# Disorder operators and the interface tension of the square-lattice Ising model

## Premises

Spins $\sigma_r=\pm1$ occupy a rectangular block of a square lattice, surrounded by a frame of spins fixed at $+1$. The energy is $H=-J\sum_{\langle rr'\rangle}\sigma_r\sigma_{r'}$ with $J>0$, summed over the $N_b$ nearest-neighbour bonds that have at least one free end. There is no field. We write $\beta=1/k_BT$ and $K=\beta J$, and measure lengths in lattice spacings.

The dual sites are the plaquette centres. One dual bond crosses each bond, and the dual lattice is a rectangle with free edges. The dual coupling $K^\ast$ is defined by

$$\tanh K^\ast=e^{-2K}.\tag{1}$$

Let $C=\cosh2K$, $S=\sinh2K$, and let $C^\ast$, $S^\ast$ be the same functions of $K^\ast$. Inserting (1) into $S^\ast=2\tanh K^\ast/(1-\tanh^2K^\ast)$ gives $S^\ast=1/S$. The relation between the couplings is therefore symmetric:

$$SS^\ast=1,\qquad C=C^\ast/S^\ast,\qquad \tanh K=e^{-2K^\ast}.\tag{2}$$

As $K$ rises, $K^\ast$ falls. They coincide at $K_c=\tfrac{1}{2}\ln(1+\sqrt{2})$, which by Onsager's solution is the ordering point. The ordered phase has $K>K_c>K^\ast$.

## Disorder operators and duality

Join two dual sites $p$ and $q$ by a dual path $\Gamma$, called the seam. Set $u_{rr'}=-1$ on the bonds it crosses and $u_{rr'}=+1$ elsewhere. The Kadanoff–Ceva disorder correlation is

$$\langle\mu_p\mu_q\rangle_K=\frac{Z[\Gamma]}{Z},\qquad Z[\Gamma]=\sum_{\{\sigma\}}\exp\Big(K\sum_{\langle rr'\rangle}u_{rr'}\sigma_r\sigma_{r'}\Big),\tag{3}$$

where $Z$ is the partition function without a seam.

Let $\Gamma'$ be another seam with the same ends. The dual bonds that belong to one seam but not to both form closed contours, which bound a set of free spins. Reversing the summation variables in this set changes the sign of $\sigma_r\sigma_{r'}$ across the contours and turns $Z[\Gamma]$ into $Z[\Gamma']$. Hence (3) is independent of the path. If a factor $\sigma_r$ is inserted in the sum, the same substitution changes the sign of the result when $r$ lies in the set. Carrying $\mu$ once around $\sigma$ thus produces a factor $-1$.

To evaluate (3), let $D$ be the set of dual bonds across which $u_{rr'}\sigma_r\sigma_{r'}=-1$. A configuration has weight $e^{KN_b}e^{-2K|D|}$, where $|D|$ counts the bonds. Denote by $\partial D$ the set of dual sites at which an odd number of bonds of $D$ meet.

Without a seam, the fixed frame makes the configurations correspond one to one to the sets with $\partial D=\varnothing$. The seam reverses membership in $D$ along $\Gamma$, which changes the parity at $p$ and $q$ and nowhere else. Therefore

$$\langle\mu_p\mu_q\rangle_K=\frac{\sum_{\partial D=\{p,q\}}e^{-2K|D|}}{\sum_{\partial D=\varnothing}e^{-2K|D|}}.\tag{4}$$

Now place Ising spins with coupling $K^\ast$ on the dual sites, and expand each bond factor as

$$e^{K^\ast\sigma\sigma'}=\cosh K^\ast\,(1+\sigma\sigma'\tanh K^\ast).$$

A term of the product selects a set $D$ of bonds. It survives the spin sum if every spin occurs to an even power. This requires $\partial D=\varnothing$ in the partition function and $\partial D=\{p,q\}$ when $\sigma_p\sigma_q$ is inserted. The ratio is (4) with $\tanh K^\ast$ in place of $e^{-2K}$, so by (1)

$$\langle\mu_p\mu_q\rangle_K=\langle\sigma_p\sigma_q\rangle_{K^\ast}.\tag{5}$$

Every set $D$ in the numerator of (4) contains a domain wall running from $p$ to $q$, and $-k_BT\ln\langle\mu_p\mu_q\rangle_K$ is the free energy of inserting it. Put $p$ and $q$ a distance $L$ apart on a lattice axis, and let $G(L)$ be the common value of (5) on the infinite lattice. For $K>K_c$, the axial interface tension $\tau$, a free energy per lattice spacing, and the axial correlation length $\xi$ of the dual model are defined by the decay of the two sides of (5):

$$\beta\tau=-\lim_{L\to\infty}\frac{\ln G(L)}{L}=\frac1{\xi(K^\ast)}.\tag{6}$$

## The product of order and disorder is a fermion

Take the model with coupling $K^\ast$ on a strip of $N\ge4$ columns with free edges, and let Pauli matrices $\sigma^x_j,\sigma^z_j$ act on the spins of one row. By (2), a bond between successive rows contributes the matrix $e^{K^\ast}+e^{-K^\ast}\sigma^x_j\propto e^{K\sigma^x_j}$. Up to a constant factor, the symmetric transfer matrix is

$$V=V_\parallel^{1/2}V_\perp V_\parallel^{1/2},\qquad V_\perp=\exp\Big(K\sum_{j=1}^N\sigma^x_j\Big),\qquad V_\parallel=\exp\Big(K^\ast\sum_{j=1}^{N-1}\sigma^z_j\sigma^z_{j+1}\Big).$$

Multiplying a bond matrix by $\sigma^x_j$ exchanges $e^{K^\ast}$ and $e^{-K^\ast}$, which reverses the bond. The disorder operator for a seam entering from the left edge is therefore $\mu_{j+1/2}=\sigma^x_1\cdots\sigma^x_j$, with $\mu_{1/2}=1$. Multiply each spin by its two neighbouring disorder operators:

$$a_j=\mu_{j-1/2}\,\sigma^z_j,\qquad b_j=i\,\mu_{j+1/2}\,\sigma^z_j.$$

The operator $\mu_{j+1/2}$ anticommutes with $\sigma^z_l$ for $l\le j$ and commutes with it for $l>j$. It follows that the operators $a_j,b_j$ are Hermitian, square to one and anticommute with each other: they are Majorana fermions. Direct multiplication gives

$$\sigma^x_j=ia_jb_j,\qquad \sigma^z_j\sigma^z_{j+1}=ib_ja_{j+1}.$$

## The linear equation

For two distinct Majorana operators $\gamma,\gamma'$, the product $Q=i\gamma\gamma'$ squares to one, anticommutes with both and commutes with the others. Hence $e^{\kappa Q}\gamma e^{-\kappa Q}=e^{2\kappa Q}\gamma$, and likewise for $\gamma'$, so conjugation acts as

$$\gamma\to\gamma\cosh2\kappa-i\gamma'\sinh2\kappa,\qquad \gamma'\to\gamma'\cosh2\kappa+i\gamma\sinh2\kappa.\tag{7}$$

For $V_\perp$ the pairs are $(a_j,b_j)$, with $\kappa=K$. For $V_\parallel^{1/2}$ they are $(b_j,a_{j+1})$, with $\kappa=K^\ast/2$, while $a_1$ and $b_N$ are unchanged.

Define the linear map $R\psi=V\psi V^{-1}$ on the span of the Majorana operators, and write $c=\cosh K^\ast$, $s=\sinh K^\ast$. For $j\ge2$ the first two of its three conjugations give

$$a_j\to c\,a_j+is\,b_{j-1}\to cC\,a_j-sS\,a_{j-1}-icS\,b_j+isC\,b_{j-1}.$$

For $3\le j\le N-1$ the third, with $2scS=SS^\ast=1$, gives

$$Ra_j=CC^\ast a_j-\tfrac{1}{2}(a_{j-1}+a_{j+1})+i\big(CS^\ast b_{j-1}-c^2S\,b_j-s^2S\,b_{j-2}\big).\tag{8}$$

The inverse map follows by reversing the signs of $K$ and $K^\ast$, which reverses the $b$ terms and preserves the $a$ terms. Adding the two maps and writing $a_j(n)=V^{-n}a_jV^n$ for row $n$, we obtain

$$a_j(n+1)+a_j(n-1)+a_{j+1}(n)+a_{j-1}(n)=2CC^\ast a_j(n).\tag{9}$$

A wave $e^{ikj-\epsilon n}$ solves (9) if $\cosh\epsilon=CC^\ast-\cos k$. By (2),

$$CC^\ast-1=CC^\ast-SS^\ast=\cosh2(K-K^\ast).$$

The smallest decay rate for real $k$ is thus $2|K-K^\ast|$, reached at $k=0$. It is unchanged when the two couplings are exchanged.

## The spectrum with free edges

From here on $K>K_c$, so that $S^\ast<1$. At the left edge (7) gives $Ra_1=Ca_1-sS\,a_2-icS\,b_1$, and the coefficient of $a_1$ in $Ra_2$ is also $-sS=-1/(2c)$. At the right edge the term $a_{N+1}$ is absent. Thus $R+R^{-1}$ acts on the $a_j$ as a real symmetric tridiagonal matrix $M$ with

$$M_{11}=2\cosh2K,\qquad M_{12}=-1/c,\qquad M_{jj}=2CC^\ast,\qquad M_{j,j+1}=-1\quad(j\ge2).$$

The substitution $a_j\to b_{N+1-j}$, $b_j\to-a_{N+1-j}$ preserves $V$, so the same matrix acts on the $b_j$ in reversed order.

With $t=\tanh K^\ast$ we have $1/c^2=1-t^2$ and $C(C^\ast-1)=\tfrac{1}{2}(1+t^2)S^\ast$. Completing squares then gives, for a real vector $v$,

$$v^{\mathsf T}Mv=2\cosh2(K-K^\ast)\,|v|^2+(1+t^2)(1-S^\ast)v_1^2+\Big(\frac{v_1}{c}-v_2\Big)^2+\sum_{j=2}^{N-1}(v_j-v_{j+1})^2+v_N^2.$$

All terms after the first are non-negative. Every eigenvalue of $M$ is therefore at least $2\cosh2(K-K^\ast)$ and, since $K>K^\ast$, can be written $2\cosh\epsilon_m$, with $0<\epsilon_1\le\dots\le\epsilon_N$. The same identity bounds the lowest eigenvalue from below, and the Rayleigh principle with $v=(0,1,\dots,1)$ bounds it from above:

$$2\cosh2(K-K^\ast)\le2\cosh\epsilon_1\le2\cosh2(K-K^\ast)+\frac{2}{N-1}.\tag{10}$$

Hence $\epsilon_1\to2(K-K^\ast)$ as $N\to\infty$. Since the entries next to the diagonal of $M$ are nonzero, each normalised eigenvector $v^{(m)}$ is determined recursively by its first component. Consequently $v^{(m)}_1\ne0$ and the eigenvalues are simple.

The matrices in (7) are Hermitian and positive, and so is their symmetric product $R$. If $R\eta=e^{\epsilon}\eta$, taking the adjoint gives $R\eta^\dagger=e^{-\epsilon}\eta^\dagger$. Each two-dimensional eigenspace of $R+R^{-1}$ is therefore spanned by a pair $\eta_m,\eta_m^\dagger$ with $R\eta_m=e^{\epsilon_m}\eta_m$.

For linear combinations $\psi,\chi$ of Majorana operators, $\{\psi,\chi^\dagger\}$ is twice the scalar product of their coefficient vectors. Orthogonality of the eigenvectors of $R$ then gives, after normalisation, $\{\eta_m,\eta_l^\dagger\}=\delta_{ml}$ and $\{\eta_m,\eta_l\}=0$. These $N$ modes generate all operators on the $2^N$ states of a row. The product $V\exp(\sum_m\epsilon_m\eta_m^\dagger\eta_m)$ commutes with each of them and is thus a constant $\Lambda_0$:

$$V=\Lambda_0\exp\Big(-\sum_m\epsilon_m\eta_m^\dagger\eta_m\Big).\tag{11}$$

## The interface tension

On an infinitely long strip, two spins $L$ rows apart in column $j$ have the correlation

$$G_{N,j}(L)=\langle0|\sigma^z_j\,(V/\Lambda_0)^L\,\sigma^z_j|0\rangle,$$

where $|0\rangle$ is the fermion vacuum, the leading eigenvector of $V$.

**Upper bound.** The entries of $V$ are positive, so by the Perron–Frobenius theorem $|0\rangle$ has positive components and is invariant under reversal of all spins. The unit vector $\sigma^z_j|0\rangle$ is odd under this reversal and hence orthogonal to $|0\rangle$. Equations (10) and (11) give

$$G_{N,j}(L)\le e^{-\epsilon_1L}\le e^{-2(K-K^\ast)L}.$$

**Lower bound.** At the edge the spin is itself a fermion, $\sigma^z_1=a_1$. The combination $\sum_jv^{(m)}_ja_j$ is Hermitian, squares to one and lies in the span of $\eta_m,\eta_m^\dagger$. With a suitable phase of $\eta_m$ it equals $\eta_m+\eta_m^\dagger$. Inverting this orthogonal transformation gives $a_1=\sum_mv^{(m)}_1(\eta_m+\eta_m^\dagger)$, and so

$$G_{N,1}(L)=\sum_m\big(v^{(m)}_1\big)^2e^{-\epsilon_mL}\ge\big(v^{(1)}_1\big)^2e^{-\epsilon_1L}.$$

By Griffiths' inequality, the spin correlations of a ferromagnet in zero field do not decrease when bonds are added. The infinite-lattice limit $G(L)$ therefore exists and is at least $G_{N,1}(L)$. It is also the limit of correlations in the middle column of widening strips, so it obeys the upper bound. For every $N\ge4$,

$$\big(v^{(1)}_1\big)^2e^{-\epsilon_1L}\le G(L)\le e^{-2(K-K^\ast)L}.$$

Take logarithms, divide by $-L$, and let $L\to\infty$ at fixed $N$. The decay rate is confined between $2(K-K^\ast)$ and $\epsilon_1$, and by (10) this interval shrinks to a point as $N\to\infty$. With (6) and $-2K^\ast=\ln\tanh K$,

$$\boxed{\;\beta\tau=2(K-K^\ast)=\ln\big(e^{2K}\tanh K\big)=\frac1{\xi(K^\ast)}\;}\tag{12}$$

This holds for a wall along a lattice axis of the infinite square lattice, with equal nearest-neighbour couplings, zero field and $K>K_c$. As $T\to0$, $\tanh K\to1$ and the tension tends to twice the coupling $J$, the cost of one unsatisfied bond. It tends to zero as $K\to K_c$, where $K=K^\ast$.

## A domain wall in an antiferromagnetic layer

Consider a model antiferromagnet consisting of one isolated square layer of Ising spins $\nu_r=\pm1$, with energy $+J\sum_{\langle rr'\rangle}\nu_r\nu_{r'}$. Setting $\sigma_r=\nu_r$ on one sublattice and $\sigma_r=-\nu_r$ on the other turns it into the ferromagnet above. The two Néel patterns become the two uniform states, so (12) gives the tension of a wall between them, and $J=K_ck_BT_N$.

Assume a Néel temperature $T_N$ of 100 K and a lattice spacing $d$ of 0.4 nm. Both are parameters of the model, and the results are the model's. With $K_c$ = 0.4407, the coupling is $J$ = 3.80 meV.

At $T/T_N$ = 0.8, that is, at 80 K, the couplings are $K=K_cT_N/T$ = 0.5509 and $K^\ast$ = 0.3454. Equation (12) gives $\beta\tau$ = 0.411. The wall costs a free energy $\tau$ = 2.83 meV per lattice spacing, or $\tau/d$ = 7.08 meV/nm, which is a fraction 0.373 of its zero-temperature value.

The plot below shows the tension (12), in units of its zero-temperature value $2J$, against $T/T_N$ at fixed $J$, with the example at $T/T_N$ = 0.8 marked. The tension stays close to $2J$ at low temperature, then falls steadily and vanishes linearly at $T_N$, where $K=K^\ast$.

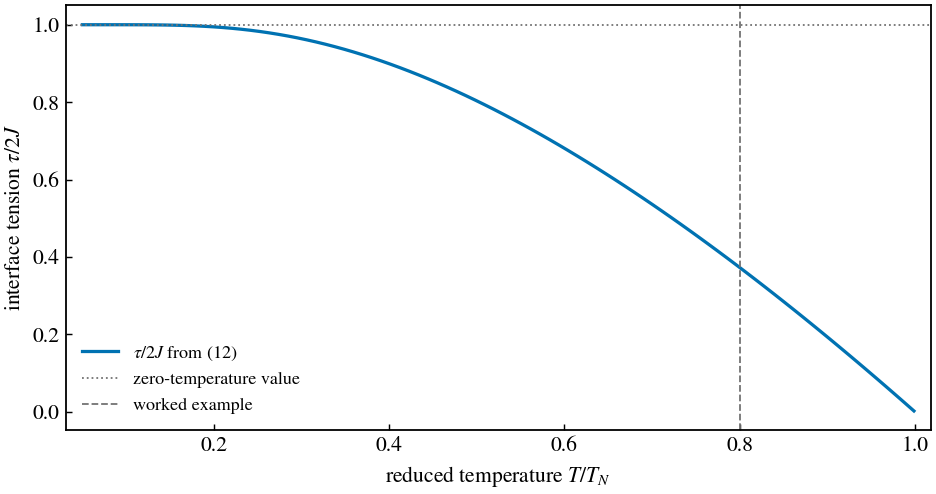

The dual coupling describes the same layer in its disordered phase, at the temperature $J/(k_BK^\ast)$ = 128 K. There the staggered spin correlation decays along an axis over $\xi=1/(\beta\tau)$ = 2.43 lattice spacings, or 0.973 nm.